# The purity–spread bound for an uncompensated pulsed bias

A dielectric surface of capacitance $C$ per area receives singly charged ions at a constant current density $J$. Each bias period $T=t_r+t_f$ consists of a reset of length $t_r$, which yields low-energy ions, and a flat part of length $t_f$, in which the electrode voltage is constant. If the low-energy fraction $f$ of the ions is to be at most $\eta$, with $0<\eta<1$, the ions of the flat part cover an energy interval of full width

$$\Delta E\ \ge\ B\equiv\frac{eJt_r}{C}\,\frac{1-\eta}{\eta},\tag{1}$$

where $e$ is the elementary charge.

## Behind the inequality

**1. On what is held fixed.** The geometry is planar. The plasma potential is constant and taken as zero, and the surface lies at $-V$, where $V\ge0$ is the sheath voltage. Ions cross the sheath without collisions in a time treated as zero. Their entry energy is dropped, so they arrive with $E=eV$. The dielectric does not conduct, the surface emits no electrons, and the charge stored in the sheath is omitted.

Every flat part starts at the same energy $E_0=eV_0$. An ion counts as low in energy below a threshold $E_L<E_0$, and no electrons reach the surface while $E\ge E_L$. If the energy falls below $E_L$ during the flat part, it stays below until the next period. Comments 10 and 13 relax the premises on transit time and sheath charge.

**2. On "flat".** With the electrode at voltage $u$, the surface carries the charge $\sigma=-C(V+u)$ per area. The ions supply $d\sigma/dt=J$, so

$$\frac{dV}{dt}=-\frac JC-\frac{du}{dt}.$$

A ramp $du/dt=-J/C$ would hold $V$ constant. "Uncompensated" means $du/dt=0$, and with $t$ counted from the start of the flat part,

$$E(t)=E_0-\frac{eJ}{C}\,t,\qquad \Delta E=\frac{eJt_f}{C},\tag{2}$$

as long as $E\ge E_L$. Constant flux and a linear fall give a uniform energy distribution. Its standard deviation is $\Delta E/\sqrt{12}$.

**3. On the counting.** Because $J$ is the same in both parts of the period, fractions of ions are fractions of time. If the flat part stays above threshold, $f=t_r/(t_r+t_f)$. Then $f\le\eta$ means $t_f\ge t_r(1-\eta)/\eta$, and inserting this in (2) gives (1). Equality holds at the repetition frequency $1/T=\eta/t_r$. A higher frequency violates the purity requirement, and a lower one widens the distribution. Comment 7 treats a flat part that crosses the threshold.

## Scales and numbers

**4. On dimensions.** Take energy, charge, time and area as base dimensions. The four quantities $e$, $J$, $C$ and $t_r$ are dimensionally independent, so they form one energy and no pure number:

$$E_r=\frac{eJt_r}{C}.$$

This is the energy lost along the ramp in one reset time. A least spread built from these quantities and $\eta$ must have the form $E_r\,g(\eta)$, and the counting supplies $g=(1-\eta)/\eta$. Halving $J$, halving $t_r$ and doubling $C$ therefore have the same effect on $B$. The starting energy and the ion mass $M$ enter through further ratios, introduced in comments 7 to 9.

**5. On the setting.** Consider O₂⁺ ions, $M=$ 32 amu, treating a polymer film on glass with $t_r=$ 1 µs and a purity target $\eta=$ 0.1. The following parameters are assumed, and all numbers below belong to this model system:

- glass of thickness $d_g=$ 0.5 mm and relative permittivity $\varepsilon_g=$ 5, in contact with the electrode;
- a film of thickness $d_p=$ 10 µm and relative permittivity $\varepsilon_p=$ 3;
- $J=$ 0.2 mA/cm², $E_0=$ 400 eV and $E_L=$ 50 eV.

The two layers are in series:

$$\frac1C=\frac1{\varepsilon_0}\left(\frac{d_g}{\varepsilon_g}+\frac{d_p}{\varepsilon_p}\right).\tag{3}$$

This gives $C=$ 8.57 pF/cm² and $E_r=$ 23.3 eV. At equality in (1):

| $\eta$ | $t_f$ (µs) | $1/T$ (kHz) | $B$ (eV) | $B/\sqrt{12}$ (eV) |
|---|---|---|---|---|
| 0.5 | 1 | 500 | 23.3 | 6.74 |
| 0.2 | 4 | 200 | 93.4 | 27.0 |
| 0.1 | 9 | 100 | 210 | 60.6 |
| 0.05 | 19 | 50 | 443 | 128 |

At the target purity the spread is at least 52.5 % of the starting energy. The last row is a formal value, which comment 7 rules out.

## The limits of purity

**6. On small and large $\eta$.** For small $\eta$, write $B=(E_r/\eta)(1-\eta)$. The leading term is $E_r/\eta$, and the relative correction is $-\eta$. For $\eta$ near 1, put $\delta=1-\eta$, so that

$$B=E_r\frac{\delta}{1-\delta}=E_r(\delta+\delta^2+\dots).$$

The crossover is at $\eta=1/2$, where $t_f=t_r$ and $B=E_r$. A spread below $E_r$ thus requires that more than half of the ions be low in energy.

**7. On running out of voltage.** Define the headroom $H=E_0-E_L$. The ramp reaches threshold at $t_H=CH/(eJ)$, and ions arriving later are low in energy too. Hence

$$f=\frac{t_r}{t_r+t_f}\quad(t_f\le t_H),\qquad f=1-\frac{t_H}{t_r+t_f}\quad(t_f\ge t_H).$$

The first branch falls with $t_f$ and the second rises, so the minimum lies at $t_f=t_H$:

$$f_H=\frac{h}{1+h},\qquad h=\frac{E_r}{H}.\tag{4}$$

A target can be met only if $\eta\ge f_H$, which is the same as $B\le H$. On the second branch $\Delta E\ge H$, so (1) holds there as well whenever the target is met.

For small $h$ (weak current, short reset or large capacitance), $f_H=h-h^2+\dots$. For large $h$, the useful fraction is $1-f_H=1/h-1/h^2+\dots$. The crossover is at $h=1$. The setting has $H=$ 350 eV, $h=$ 0.0667 and $f_H=$ 0.0625. The target is above this floor, and the last row of the table is below it.

**8. On the electrons that do the resetting.** In a periodic state, electrons must cancel the ion charge $JT$ in each period. Let them be Maxwellian, with mass $m$, temperature $T_e$ and density $n$ at the sheath edge. Let the ion flux be the Bohm flux, $J=en\sqrt{k_BT_e/M}$. With $V\ge0$, the electron current density cannot exceed the one-way thermal value

$$en\sqrt{\frac{k_BT_e}{2\pi m}}=\mu J,\qquad \mu=\sqrt{\frac{M}{2\pi m}}.$$

Electrons arrive during the low-energy time $fT$, so $JT\le\mu JfT$, or

$$f\ge 1/\mu.\tag{5}$$

This second floor is independent of $J$, $C$ and $t_r$. For O₂⁺, $\mu=$ 96.4 and $1/\mu=$ 0.0104, which is below $f_H$ in the setting. The two floors cross at $E_r=H/(\mu-1)$. For smaller $E_r$, electron supply sets the higher floor.

## The limits of time, current and thickness

**9. On the scales of the sheath.** To obtain a transit time and a sheath capacitance, take a static, collisionless, electron-free sheath of thickness $s$, with zero ion speed and zero field at its edge. Child's law reads

$$J=\frac{4\varepsilon_0v_0V_0}{9s^2},\qquad v_0=\sqrt{\frac{2eV_0}{M}}.$$

The potential drop grows as $(z/s)^{4/3}$ with distance $z$ from the edge, and the ion speed is $v_0(z/s)^{2/3}$. The transit time $\tau$ and the stored charge per area $q$, which is $\varepsilon_0$ times the field at the surface, are

$$\tau=\int_0^s\frac{dz}{v_0(z/s)^{2/3}}=\frac{3s}{v_0},\qquad q=\frac{4\varepsilon_0V_0}{3s}=J\tau.$$

Thus $\tau\propto M^{1/4}V_0^{1/4}J^{-1/2}$. At fixed $J$ the charge varies as $V_0^{1/4}$, so the differential capacitance is $C_s=q/(4V_0)=\varepsilon_0/(3s)$. The two new ratios are linked:

$$\frac{C_s}{C}=\frac14\,\frac{\tau}{t_r}\,\frac{E_r}{E_0}.$$

The setting gives $s=$ 6.22 mm, $\tau=$ 0.380 µs and $C_s/C=$ 0.00554. The models below add $\tau$ and $C_s$ one at a time, each held at its value for $V_0$ throughout the period.

**10. On long and short resets.** Model ion inertia by letting the arrival energy be a weighted mean over the transit:

$$E(t)=e\int_0^\tau w(t')\,V(t-t')\,dt',$$

where $w\ge0$ is a fixed weight of unit integral. Call an ion disturbed if its transit overlaps a reset, and apply the limit $\eta$ to the disturbed fraction. This criterion also counts the ions arriving in the first interval $\tau$ of the flat part. Take $t_f>\tau$ and keep $eV\ge E_L$ during the flat part.

Undisturbed ions arrive for $\tau\le t\le t_f$. For them the mean delays the ramp (2) by $\int_0^\tau w\,t'\,dt'$ and leaves its slope unchanged. Their spread is therefore $eJ(t_f-\tau)/C$, whatever the weight. The disturbed fraction is $(t_r+\tau)/T$, and the counting of comment 3 gives

$$\Delta E\ge B_\tau=\frac{eJ(t_r+\tau)}{C}\,\frac{1-\eta}{\eta}=B\left(1+\frac{\tau}{t_r}\right).\tag{6}$$

For $t_r\gg\tau$, (1) is recovered with relative correction $\tau/t_r$. For $t_r\ll\tau$, the bound tends to $B_\infty=eJ\tau(1-\eta)/(\eta C)$ with relative correction $t_r/\tau$. The crossover is at $t_r=\tau$. Electron supply also limits how short the reset can be: $\mu t_r\ge T\ge(t_r+\tau)/\eta$ requires $\mu\eta>1$ and $t_r\ge\tau/(\mu\eta-1)$.

In the setting, $B_\tau=$ 290 eV and $B_\infty=$ 79.8 eV, and electron supply requires a reset of at least 0.0440 µs.

The reset time $t_r$ is varied in the figure, which compares the bounds (1) and (6) at fixed $\eta=$ 0.1, $J=$ 0.2 mA/cm², $C=$ 8.57 pF/cm² and $\tau=$ 0.380 µs. The bound $B$ falls in proportion to $t_r$ as the reset is shortened, whereas $B_\tau=B+B_\infty$ levels off toward $B_\infty$ below $t_r=\tau$. Values above the headroom $H=$ 350 eV are formal, since the flat part would cross the threshold.

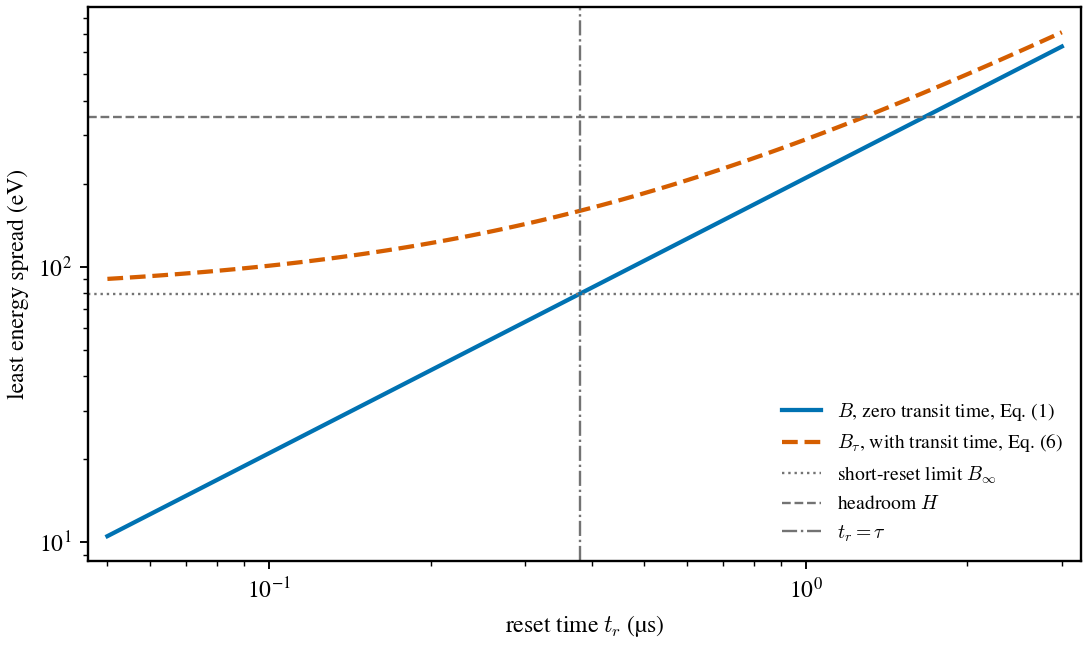

**11. On strong and weak currents.** At fixed $V_0$, $\tau\propto J^{-1/2}$, so the transit time equals the reset time at $J_\tau=J(\tau/t_r)^2$, a value independent of $J$. Put $x=\sqrt{J/J_\tau}=t_r/\tau$, and let $B_*$ be the value of $B$ at $J_\tau$. Then (6) becomes

$$B_\tau=B_*(x^2+x).$$

For $J\gg J_\tau$ the bound is linear in $J$, with relative correction $1/x$. For $J\ll J_\tau$ it varies as $\sqrt J$, with relative correction $x$.

Suppose the spread must not exceed $W=$ 20 eV at the target purity. Equation (1) would allow this with a reset of 0.0952 µs. Under the criterion of comment 10 no reset is short enough, since $B_\infty>W$. Lowering the current at the original $t_r$ does succeed. Solving $B_*(x^2+x)=W$ gives

$$x=\tfrac12\left(\sqrt{1+4W/B_*}-1\right),$$

and, with $B_*=$ 30.3 eV, a current density of at most 0.00595 mA/cm². Equation (1) alone would permit 0.0190 mA/cm².

**12. On film and glass.** By (3), $B$ is the sum of a glass term and a film term, in the ratio $r=d_p\varepsilon_g/(d_g\varepsilon_p)$ of film to glass. For a thin film, $B$ is the glass term times $1+r$. For a thick film, it is the film term times $1+1/r$. The crossover is at $d_p=d_g\varepsilon_p/\varepsilon_g$. Here $r=$ 0.0333, so removing the whole film would lower the bound by 3.23 %.

**13. On large and small capacitance.** Return to zero transit time and include the sheath charge, with $J$ still the constant current density arriving at the surface. Now $\sigma=-C(V+u)-q$ and $dq=C_s\,dV$, so the flat part obeys $(C+C_s)\,dV/dt=-J$. The bound becomes

$$B_s=\frac{B}{1+C_s/C}.\tag{7}$$

For $C\gg C_s$ the relative correction to (1) is $-C_s/C$, and the setting gives $B_s=$ 209 eV. For $C\ll C_s$ the expression tends to $eJt_r(1-\eta)/(\eta C_s)$, with relative correction $-C/C_s$.

At the crossover $C=C_s$, inserting $C_s=J\tau/(4V_0)$ gives

$$B_s=2E_0\,\frac{t_r}{\tau}\,\frac{1-\eta}{\eta}.$$

This exceeds $E_0$, and hence $H$, if $\tau<2t_r(1-\eta)/\eta$, as is the case in the setting. Thickening the glass therefore exhausts the headroom before the sheath capacitance can level off the bound.

**14. On where the setting lies.** Each entry below varies one parameter and keeps the other inputs of comment 5. The conditions $B=H$ use (1).

| Parameter | Condition | Value | Meaning |
|---|---|---|---|
| $t_r$ | $f_H=1/\mu$ | 0.157 µs | below it, electron supply sets the higher floor |
| $t_r$ | $t_r=\tau$ | 0.380 µs | below it, transit is the larger term in (6) |
| $t_r$ | $B=H$ | 1.67 µs | above it, the target cannot be met |
| $J$ | $J=J_\tau$ | 0.0288 mA/cm² | (6) passes from $\sqrt J$ to linear growth |
| $J$ | $B=H$ | 0.333 mA/cm² | above it, the target cannot be met |
| $d_p$ | $r=1$ | 300 µm | above it, the film is the larger term in (3) |
| $d_g$ | $B=H$ | 0.844 mm | above it, the target cannot be met |
| $d_g$ | $C=C_s$ | 93.2 mm | above it, $C_s$ is the larger capacitance in (7) |

The setting lies above the transit crossovers in $t_r$ and $J$ and below the headroom limits. Counting disturbed ions raises its bound by 38.0 %, while the sheath capacitance lowers it by 0.55 %. An increase of $Jt_r/C$ by more than a factor of 1.67 makes the target purity unattainable at any repetition frequency.